# Landau damping of Langmuir waves in a hydrogen multicusp source

## Problem

The central volume of a hydrogen multicusp source is modelled as a uniform, collisionless plasma without magnetic field. The ions form a fixed neutralising background. The electrons have a Maxwellian velocity distribution and carry a Langmuir wave of small amplitude.

| Quantity | Value |
|---|---|
| electron temperature $k_BT_e$ | 2 eV |
| electron density $n_0$ | 10¹⁷ m$^{-3}$ |
| wavenumber times Debye length, $\kappa=k\lambda_D$ | 0.3 |
| elementary charge $e$ | 1.6022 × 10⁻¹⁹ C |
| electron mass $m$ | 9.1094 × 10⁻³¹ kg |
| vacuum permittivity $\varepsilon_0$ | 8.8542 × 10⁻¹² C V$^{-1}$ m$^{-1}$ |

**(a)** From the Vlasov–Poisson initial value problem, derive the dispersion relation of the wave.

**(b)** Derive the damping rate in the limit $\kappa\to0$.

**(c)** Calculate the plasma frequency, the Debye length, the wavelength and the damping rate that the limiting formula gives.

**(d)** Solve the dispersion relation numerically at the given $\kappa$. State the frequency, the damping rate, the decay time of the amplitude and the error of the limiting formula.

**Conventions.** Perturbations vary as $e^{ikx-i\omega t}$ with $k>0$ and $\omega=\omega_r+i\gamma$, so $\gamma<0$ means damping of the amplitude as $e^{\gamma t}$. The electron charge is $-e$. Further,

$$v_T=\sqrt{\frac{k_BT_e}{m}},\qquad \omega_{pe}=\sqrt{\frac{n_0e^2}{\varepsilon_0m}},\qquad \lambda_D=\frac{v_T}{\omega_{pe}},\qquad F_0(v)=\frac{e^{-v^2/2v_T^2}}{\sqrt{2\pi}\,v_T}.$$

## Solution

### (a) Dispersion relation

Write the electron distribution along $x$ as $n_0F_0(v)+f_1(v,t)e^{ikx}$ and the field as $E(t)e^{ikx}$. To first order, the Vlasov and Poisson equations are

$$\frac{\partial f_1}{\partial t}+ikvf_1=\frac{en_0}{m}E\,F_0'(v),\qquad ikE=-\frac{e}{\varepsilon_0}\int_{-\infty}^{\infty}f_1\,dv .$$

The first equation integrates to

$$f_1(v,t)=f_1(v,0)e^{-ikvt}+\frac{en_0}{m}F_0'(v)\int_0^tE(t')e^{-ikv(t-t')}dt'.$$

Its insertion into Poisson's equation requires a velocity integral, which follows by parts:

$$\int_{-\infty}^{\infty}F_0'(v)e^{-ikv\tau}dv=ik\tau\,e^{-k^2v_T^2\tau^2/2}.$$

Hence the field obeys

$$E(t)+\omega_{pe}^2\int_0^t(t-t')\,e^{-k^2v_T^2(t-t')^2/2}E(t')\,dt'=S(t),$$

where $S(t)$ comes from the initial perturbation. Take a density modulation $f_1(v,0)=a\,n_0F_0(v)$ with $|a|\ll1$. Then

$$S(t)=\frac{ien_0a}{k\varepsilon_0}\,e^{-k^2v_T^2t^2/2}.$$

Multiply by $e^{i\omega t}$ and integrate over $t$ from 0 to $\infty$, with $\mathrm{Im}\,\omega$ large enough for convergence. The convolution becomes a product, so $\hat E(\omega)=\hat S(\omega)/D(\omega)$ with

$$D(\omega)=1+\omega_{pe}^2\int_0^\infty\tau\,e^{-k^2v_T^2\tau^2/2+i\omega\tau}d\tau .$$

The Gaussian makes this integral converge for every complex $\omega$. The same holds for $\hat S$. Both functions are therefore analytic in the whole plane, and the formula for $D$ applies unchanged to damped waves. The singularities of $\hat E$ are zeros of $D$. When the contour of the inverse transform is lowered past a simple zero $\omega_j$, the residue adds a term proportional to $e^{-i\omega_jt}$ to the field.

Substitute $s=kv_T\tau$ and define

$$\zeta=\frac{\omega}{\sqrt2\,kv_T},\qquad Z(\zeta)=i\sqrt2\int_0^\infty e^{-s^2/2+i\sqrt2\zeta s}ds=i\sqrt\pi\,e^{-\zeta^2}\operatorname{erfc}(-i\zeta).$$

One integration by parts gives

$$\int_0^\infty s\,e^{-s^2/2+i\sqrt2\zeta s}ds=1+\zeta Z(\zeta).$$

Since $\omega_{pe}^2/(k^2v_T^2)=1/\kappa^2$, the dispersion relation is

$$\boxed{D=1+\frac{1+\zeta Z(\zeta)}{\kappa^2}=0}$$

### (b) Damping rate for $\kappa\to0$

Let $w=\omega/\omega_{pe}$, so that $\zeta=w/(\sqrt2\kappa)$. For real $w$, split $D=D_r+iD_i$.

**Real part.** With $g(s)=s\,e^{-s^2/2}$ and $q=w/\kappa$, repeated integration by parts gives

$$\int_0^\infty g(s)\cos(qs)\,ds=-\frac{g'(0)}{q^2}+\frac{g'''(0)}{q^4}-\frac{g^{(5)}(0)}{q^6}+O(q^{-8}).$$

The derivatives are $g'(0)=1$, $g'''(0)=-3$ and $g^{(5)}(0)=15$. Therefore

$$D_r=1-\frac1{w^2}-\frac{3\kappa^2}{w^4}-\frac{15\kappa^4}{w^6}+O(\kappa^6).$$

Setting $D_r=0$ and solving by powers of $\kappa^2$ gives

$$w_r^2=1+3\kappa^2+6\kappa^4+O(\kappa^6).$$

**Imaginary part.** For real $\zeta$, the imaginary part of $Z$ is $\sqrt\pi\,e^{-\zeta^2}$, so

$$D_i=\frac{\sqrt\pi\,\zeta e^{-\zeta^2}}{\kappa^2}=\sqrt{\frac{\pi}{2}}\,\frac{w}{\kappa^3}\,e^{-w^2/2\kappa^2}=-\pi\frac{\omega_{pe}^2}{k^2}F_0'\!\left(\frac{\omega}{k}\right).$$

The last form ties the damping to the slope of the distribution at the phase velocity.

**Small damping.** Expand $D(w_r+i\gamma/\omega_{pe})=0$ to first order in $\gamma$ and $D_i$. The imaginary part gives

$$\frac{\gamma}{\omega_{pe}}=-\frac{D_i(w_r)}{D_r'(w_r)},\qquad D_r'(w)=\frac{2}{w^3}+\frac{12\kappa^2}{w^5}+O(\kappa^4).$$

The discarded terms contain at least two factors $e^{-w_r^2/2\kappa^2}$, multiplied by powers of $1/\kappa$. They vanish relative to the retained terms as $\kappa\to0$. Insertion of $D_i$ and $D_r'$ yields

$$\frac{\gamma}{\omega_{pe}}=-\sqrt{\frac{\pi}{8}}\,\frac{1}{\kappa^3}\,\frac{w_r^4}{1+6\kappa^2/w_r^2}\,e^{-w_r^2/2\kappa^2}\left[1+O(\kappa^4)\right].$$

The exponent must be kept to order $\kappa^0$, because a constant in the exponent is a finite factor:

$$\frac{w_r^2}{2\kappa^2}=\frac1{2\kappa^2}+\frac32+3\kappa^2+O(\kappa^4).$$

In the fraction $w_r^4/(1+6\kappa^2/w_r^2)$ the terms of order $\kappa^2$ cancel. The result is

$$\boxed{\gamma=-\sqrt{\frac{\pi}{8}}\,\frac{\omega_{pe}}{(k\lambda_D)^3}\exp\!\left[-\frac{1}{2k^2\lambda_D^2}-\frac32\right]\left[1-3k^2\lambda_D^2+O(k^4\lambda_D^4)\right]}$$

The limiting formula, called $\gamma_0$ below, is this expression with the last bracket set to 1.

### (c) Numbers from the limiting formula

**Plasma frequency.** The unit of $n_0e^2/(\varepsilon_0m)$ is

$$\frac{\mathrm{m^{-3}\,C^2}}{\mathrm{C\,V^{-1}\,m^{-1}\,kg}}=\frac{\mathrm{J}}{\mathrm{m^2\,kg}}=\mathrm{s^{-2}}.$$

Its value is 3.18 × 10²⁰ s$^{-2}$, and the square root is $\omega_{pe}$ = 1.78 × 10¹⁰ s$^{-1}$.

**Thermal speed.** The temperature is $k_BT_e$ = 3.20 × 10⁻¹⁹ J. Division by $m$ gives a quantity in J kg$^{-1}$ = m$^2$ s$^{-2}$, and its root is $v_T$ = 5.93 × 10⁵ m s$^{-1}$.

**Debye length.** $\lambda_D=v_T/\omega_{pe}$ = (5.93 × 10⁵ m s$^{-1}$)/(1.78 × 10¹⁰ s$^{-1}$) = 0.0332 mm.

**Wavelength.** $k=\kappa/\lambda_D$ = 9020 m$^{-1}$, hence $2\pi/k$ = 0.696 mm.

**Damping rate.** The parts of the limiting formula are

- $\sqrt{\pi/8}\,\kappa^{-3}$ = 23.2,
- $1/(2\kappa^2)+3/2$ = 7.056,
- $\gamma_0/\omega_{pe}$ = −0.0200.

Multiplication by $\omega_{pe}$ gives $\gamma_0$ = −3.57 × 10⁸ s$^{-1}$.

### (d) Numerical root

Define $G=\kappa^2+1+\zeta Z(\zeta)$, whose zeros are those of $D$. In terms of $q=\sqrt2\zeta=\omega/(kv_T)$, the integral for $1+\zeta Z$ in part (a) turns Newton's iteration into

$$q_{j+1}=q_j-\frac{\kappa^2+\int_0^\infty s\,e^{-s^2/2+iq_js}ds}{i\int_0^\infty s^2e^{-s^2/2+iq_js}ds}.$$

The start value comes from part (b): $q_0=(\sqrt{1+3\kappa^2}+i\gamma_0/\omega_{pe})/\kappa$. With $\omega/\omega_{pe}=\kappa q$ the iterates are

| $j$ | $\omega_r/\omega_{pe}$ | $\gamma/\omega_{pe}$ |
|---|---|---|
| 0 | 1.1269 | −0.020021 |
| 1 | 1.1576 | −0.012967 |
| 2 | 1.1598 | −0.012621 |
| 3 | 1.1598 | −0.012620 |
| 5 | 1.1598 | −0.012620 |

The last row also satisfies $D=0$ when $Z$ is evaluated from its error-function form.

This root is present in the field. At a zero of $D$, $\zeta Z=-(1+\kappa^2)$, so $Z\neq0$. Since $\hat S$ is proportional to $Z$, the source does not vanish there. Differentiation of the error-function form gives $Z'=-2(1+\zeta Z)$, hence $dG/d\zeta=Z-2\zeta(1+\zeta Z)$. The zero is simple, because $dG/d\zeta=0$ together with $G=0$ would require the real value $\zeta^2=(1+\kappa^2)/(2\kappa^2)$, whereas the root found has nonzero real and imaginary parts.

**Frequency.** $\omega_r$ = 1.160 × 1.78 × 10¹⁰ s$^{-1}$ = 2.07 × 10¹⁰ s$^{-1}$, or $\omega_r/2\pi$ = 3.29 × 10⁹ Hz.

**Damping rate.** $\gamma$ = −0.0126 × 1.78 × 10¹⁰ s$^{-1}$ = −2.25 × 10⁸ s$^{-1}$.

**Decay time.** The amplitude falls by a factor $e$ (the base of natural logarithms) in $1/|\gamma|$ = 4.44 ns. This time contains $\omega_r/(2\pi|\gamma|)$ = 14.6 wave periods.

**Resonant electrons.** Electrons at the phase velocity $\omega_r/k$ = 2.29 × 10⁶ m s$^{-1}$ have the kinetic energy $m(\omega_r/k)^2/2$ = 14.9 eV for motion along $x$.

**Error of the limiting formula.** The ratio $\gamma_0/\gamma$ is 1.59, so the limiting formula overstates the damping rate by 58.6 percent. The correction factor $1-3\kappa^2$ = 0.730 from part (b) changes the estimate to −2.61 × 10⁸ s$^{-1}$, which lies closer to the numerical root.

**Check of the limit.** At the smaller value $\kappa$ = 0.15, the same iteration gives $\gamma/\gamma_0$ = 0.924, while $1-3\kappa^2$ = 0.932.

The ratio $\gamma/\gamma_0$ is plotted against $\kappa$, with the numerical roots at $\kappa$ = 0.15 and 0.3 as points and the corrected estimate $1-3\kappa^2$ as a curve. The point at the smaller $\kappa$ lies almost on the curve, while the one at the larger $\kappa$ lies clearly below it. Both lie below the horizontal line of the limiting formula, which the curve reaches at $\kappa=0$.

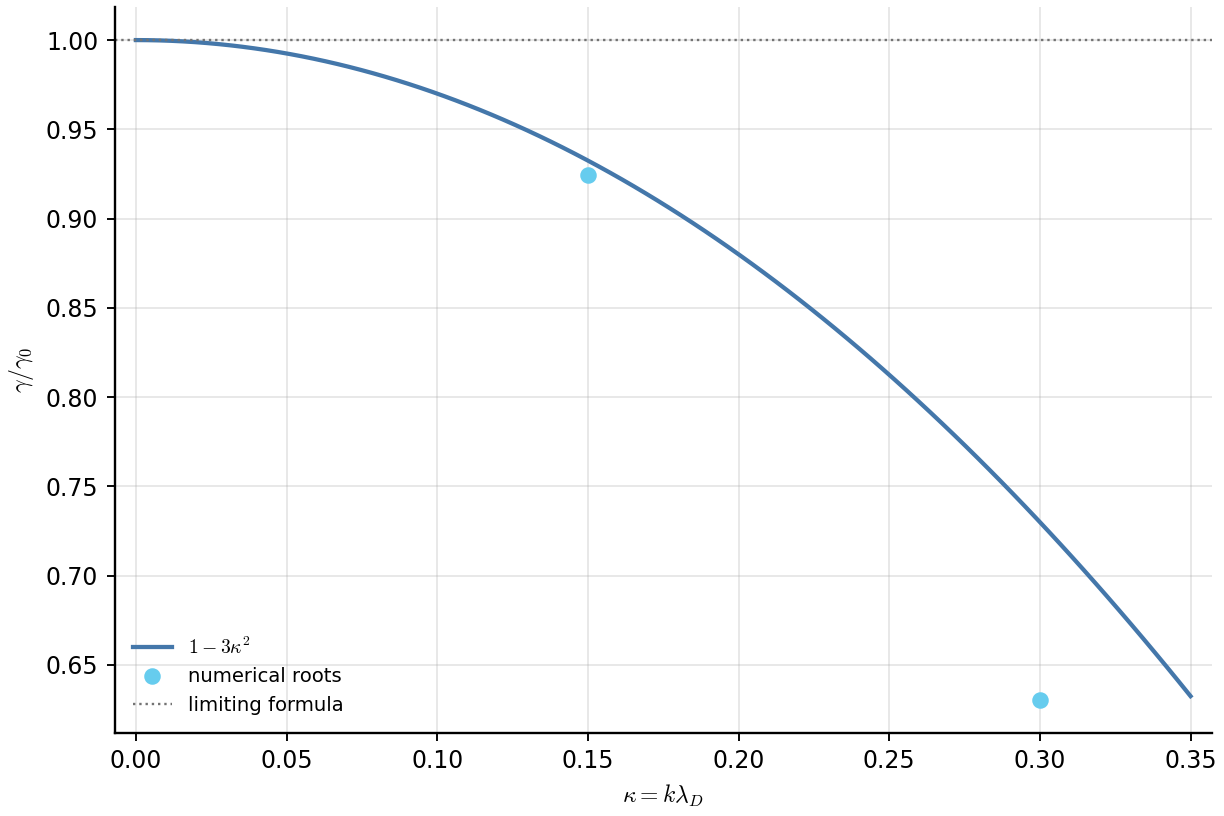

### Answers

| Quantity | Limiting formula | Dispersion relation |
|---|---|---|
| $\gamma/\omega_{pe}$ | −0.0200 | −0.0126 |
| $\gamma$ in s$^{-1}$ | −3.57 × 10⁸ | −2.25 × 10⁸ |
| $1/\lvert\gamma\rvert$ in ns | 2.80 | 4.44 |